# Burst length in anomalous telegraph noise

A defect in a gate oxide can exchange an electron with the channel many times in quick succession and then fall silent. The drain current then shows a burst of pulses. This guide derives the mean number of pulses in a burst and the mean duration of the burst from three transition rates. At each **Predict** stop, cover the text below it and commit to an answer before reading on.

## Premises and conventions

The defect has three states that matter during a burst:

- **2**, charged: the defect holds an extra electron;
- **1'**, neutral and metastable;
- **1**, neutral and stable.

The premises are these.

1. Gate voltage and temperature are fixed, so that all rates are constant in time.
2. The process is Markovian: what happens next depends on the present state alone, not on how or when it was reached.
3. State 2 can be left for 1' alone. State 1' can be left for 2 or for 1.
4. The drain current has one value in state 2 and another value, the same for both, in the neutral states 1 and 1'.

The symbol $k_{ij}$ denotes the rate from state $i$ to state $j$: a defect in state $i$ makes this transition within a short time $dt$ with probability $k_{ij}\,dt$. Three rates enter, all positive, and they get short names:

$$a=k_{21'},\qquad b=k_{1'2},\qquad r=k_{1'1},\qquad \lambda=b+r .$$

Here $a$ is the rate of electron emission, $b$ the rate of electron capture, and $r$ the rate of relaxation into the stable neutral state. The sum $\lambda$ is the total rate of leaving 1'.

A **pulse** is one complete stay in state 2. A **burst** begins when the defect enters state 2 and ends when it enters state 1. Between these moments the defect follows a path such as

$$2\to1'\to2\to1'\to2\to1'\to1,$$

which contains three pulses.

## Step 1: One stay in the metastable state

Let the defect enter 1' at time $t=0$, and let $S(t)$ be the probability that it has not yet left. To survive until $t+dt$ it must survive until $t$ and then make neither transition during $dt$:

$$S(t+dt)=S(t)\,(1-\lambda\,dt).$$

Hence $dS/dt=-\lambda S$ with $S(0)=1$, and

$$S(t)=e^{-\lambda t}.$$

To leave for state 2 between $t$ and $t+dt$, the defect must survive until $t$ and then capture an electron. The probability density of this event is $b\,e^{-\lambda t}$. For departure to state 1 it is $r\,e^{-\lambda t}$.

**Predict.** What is the probability that a stay in 1' ends with a return to 2, whatever its duration?

Integrate each density over all times:

$$q=\int_0^\infty b\,e^{-\lambda t}\,dt=\frac{b}{b+r},\qquad
p=\int_0^\infty r\,e^{-\lambda t}\,dt=\frac{r}{b+r}.$$

The defect returns with probability $q$ and ends the burst with probability $p$, and $p+q=1$.

**Predict.** Consider only those stays in 1' that end in state 1. Is their mean duration $1/r$ or $1/(b+r)$?

Write the two densities as products:

$$b\,e^{-\lambda t}=q\cdot\lambda e^{-\lambda t},\qquad
r\,e^{-\lambda t}=p\cdot\lambda e^{-\lambda t}.$$

The second factor is the same in both. The duration of a stay is therefore independent of its destination, and for either destination the mean duration is

$$\int_0^\infty t\,\lambda e^{-\lambda t}\,dt=\frac1\lambda=\frac{1}{b+r}.$$

The answer is $1/(b+r)$. The competing capture process removes the defect from many long stays before relaxation can occur, so the stays that do end by relaxation are shorter on average than $1/r$.

State 2 has a single exit. The same argument with $\lambda$ replaced by $a$ gives an exponentially distributed stay with mean $1/a$.

## Step 2: The number of pulses

Let $n$ be the number of pulses in a burst. The first pulse is certain, because the burst begins with entry into 2. After every pulse the defect is in 1', where it returns with probability $q$ or ends the burst with probability $p$. By premise 2 these decisions are independent of each other.

**Predict.** What sequence of decisions produces exactly $n$ pulses?

There must be $n-1$ returns followed by one exit. Thus

$$P(n)=q^{\,n-1}p,\qquad n=1,2,3,\dots$$

This is a geometric distribution. Since $0<q<1$, its sum is $p/(1-q)=1$, so a burst ends with probability 1.

For the mean, start from the geometric series and differentiate it term by term, which is permitted for a power series inside its interval of convergence:

$$\sum_{n=0}^{\infty}q^n=\frac1{1-q}
\quad\Longrightarrow\quad
\sum_{n=1}^{\infty}n\,q^{\,n-1}=\frac1{(1-q)^2}.$$

Multiplication by $p=1-q$ gives

$$N=\sum_{n=1}^\infty n\,q^{\,n-1}p=\frac{p}{p^2}=\frac1p=\frac{b+r}{r}.$$

In the original notation,

$$\boxed{N=1+\frac{k_{1'2}}{k_{1'1}}}$$

The 1 is the pulse with which the burst begins. The ratio $k_{1'2}/k_{1'1}$ is the mean number of returns. The emission rate $a$ does not appear, because it determines how long a pulse lasts and has no influence on the decision made in 1'.

## Step 3: The mean duration of the burst

**Predict.** A burst has $n$ pulses. How many stays in 1' does it contain, if the last one before the exit is counted?

Each pulse is followed by exactly one stay in 1', so there are $n$ of them. The first $n-1$ end in state 2 and the last ends in state 1. Step 1 showed that the destination does not affect the mean duration. Hence, for a given $n$, the mean time from entry into 2 to entry into 1 is

$$n\left(\frac1a+\frac1\lambda\right).$$

Averaging over $n$ replaces $n$ by $N$:

$$\boxed{T=N\left[\frac1{k_{21'}}+\frac1{k_{1'2}+k_{1'1}}\right]}$$

### A second route to the same time

Let $T_2$ and $T_{1'}$ be the mean times until entry into state 1, starting from 2 and from 1'. Both are finite, since $T_2=T$ has just been found and $T_2=1/a+T_{1'}$.

**Predict.** Which equation expresses $T_{1'}$ through $T_2$?

The defect first spends a mean time $1/\lambda$ in 1'. With probability $q$ it then returns to 2 and needs a further mean time $T_2$; with probability $p$ it needs no more time. Therefore

$$T_2=\frac1a+T_{1'},\qquad T_{1'}=\frac1\lambda+\frac b\lambda\,T_2 .$$

Insert the second equation into the first and collect the terms in $T_2$:

$$T_2\left(1-\frac b\lambda\right)=\frac1a+\frac1\lambda .$$

The bracket on the left equals $r/\lambda=1/N$, and so $T_2=N(1/a+1/\lambda)$, in agreement with the boxed result.

## Step 4: Where the time is spent

**Predict.** Suppose the capture rate $b$ is doubled while $a$ and $r$ stay fixed. Does the mean total time spent in 1' during a burst rise, fall or stay the same?

That total is the second part of $T$:

$$\frac N\lambda=\frac{b+r}{r}\cdot\frac1{b+r}=\frac1r .$$

It stays the same. Faster capture makes the visits to 1' more numerous and shorter, and the two changes cancel. The mean duration thus takes the simpler form

$$T=\frac{N}{k_{21'}}+\frac1{k_{1'1}} .$$

The first term is the mean total time in the charged state and the second is the mean total time in the metastable neutral state. With $a$ and $r$ fixed, a larger $b$ lengthens the burst through the first term, since it raises $N$.

## Step 5: What the current trace shows

By premise 4 the current cannot distinguish 1' from 1. The moment at which the defect passes from 1' to 1 leaves no mark in the trace. The last visible event of a burst is the end of its last pulse.

**Predict.** By how much is the visible burst shorter, on average, than $T$?

It lacks the final stay in 1', whose mean duration is $1/\lambda$. A burst of $n$ pulses has $n-1$ visible gaps between them, so that

$$T_{\text{vis}}=\frac Na+\frac{N-1}{\lambda}=T-\frac1{k_{1'2}+k_{1'1}} .$$

Now reverse the problem. Suppose that the pulses of a long record have been assigned correctly to their bursts. Three averages can then be formed: the mean pulse duration $\tau_2$, the mean gap $\tau_g$ within bursts, and the mean number of pulses $N$. The visible gaps are the stays in 1' that ended in 2, and by Step 1 their mean duration is $1/\lambda$. Therefore

$$\tau_2=\frac1a,\qquad \tau_g=\frac1{b+r},\qquad N=\frac{b+r}{r}.$$

**Predict.** Is the capture rate $b$ equal to $1/\tau_g$?

The inverse gap is the sum $b+r$, which has to be divided between the two exits. From $r=(b+r)/N$ and $b=(b+r)-r$ it follows that

$$k_{21'}=\frac1{\tau_2},\qquad
k_{1'1}=\frac1{N\tau_g},\qquad
k_{1'2}=\frac{N-1}{N\tau_g}.$$

Taking $1/\tau_g$ for the capture rate would overstate it by the factor $N/(N-1)$.

## Step 6: The spread of the pulse number

Differentiate the geometric series a second time and multiply by $pq$:

$$\sum_{n=1}^\infty n(n-1)\,q^{\,n-1}p=\frac{2pq}{(1-q)^3}=\frac{2q}{p^2}.$$

The left side is the mean of $n^2-n$. The variance is the mean of $n^2$ minus the square of the mean, hence

$$\operatorname{Var}(n)=\frac{2q}{p^2}+\frac1p-\frac1{p^2}
=\frac{2q+p-1}{p^2}=\frac q{p^2}=N(N-1),$$

where the last step uses $p=1/N$ and $q=1-1/N$. The standard deviation is $\sqrt{N(N-1)}$.

**Predict.** Which pulse number is the most probable one?

Since $P(n+1)/P(n)=q<1$, the probability falls with every further pulse, and the most probable burst has a single pulse, whatever the value of $N$. The probability of more than $m$ pulses is that of $m$ successive returns, $q^m$.

## Numerical illustration: a defect in an HfO₂ n-channel transistor

Consider a model defect in the HfO₂ gate oxide of an n-channel transistor, with bursts of 10 pulses on average. The mean pulse duration is assumed to be 4 ms and the mean gap within a burst 1 ms.

**Predict.** Before reading on, find the three rates from the formulas of Step 5.

| Quantity | Formula | Value |
|---|---|---|
| Emission rate $k_{21'}$ | $1/\tau_2$ | 250 s⁻¹ |
| Capture rate $k_{1'2}$ | $(N-1)/(N\tau_g)$ | 900 s⁻¹ |
| Relaxation rate $k_{1'1}$ | $1/(N\tau_g)$ | 100 s⁻¹ |

Inserted into $1+k_{1'2}/k_{1'1}$, these rates return a mean of 10 pulses.

The defect spends a mean total of 40 ms per burst in state 2 and 10 ms in state 1'. The mean time from entry into 2 to entry into 1 is their sum, $T$ = 50 ms. The visible burst, which ends with the last pulse, has a mean duration of 49 ms.

The mean total time in state 1' stays level as the capture rate $k_{1'2}$ grows, although each single stay there becomes shorter. The figure shows these mean times together with the total time in state 2 and the burst duration $T$, for an emission rate fixed at 250 s⁻¹ and a relaxation rate fixed at 100 s⁻¹. The rise of $T$ comes entirely from state 2, which already takes the larger share of the burst at the capture rate of the model defect, marked by the vertical line.

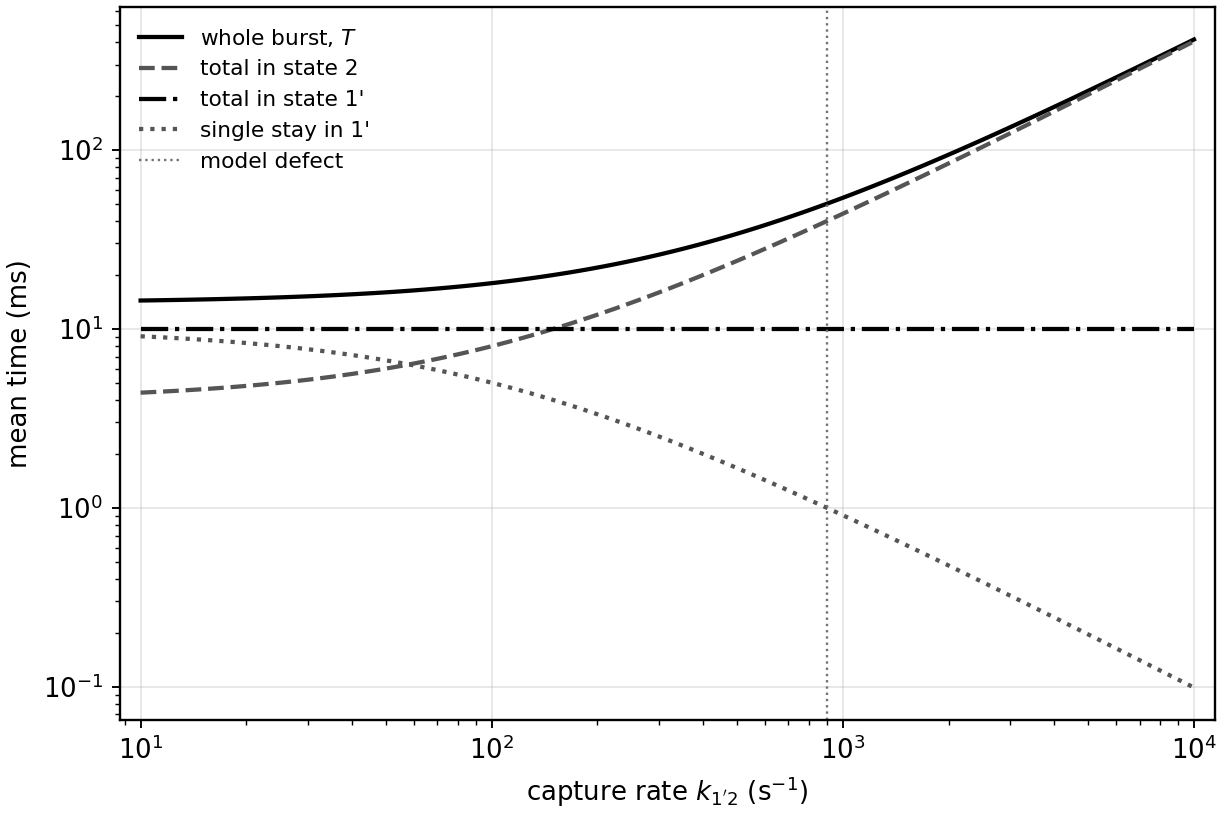

The standard deviation of the pulse number is 9.49. A burst consists of a single pulse with probability 0.100, and it has more than 10 pulses with probability 0.349. These durations, rates and probabilities belong to the model defect with the assumed pulse and gap times.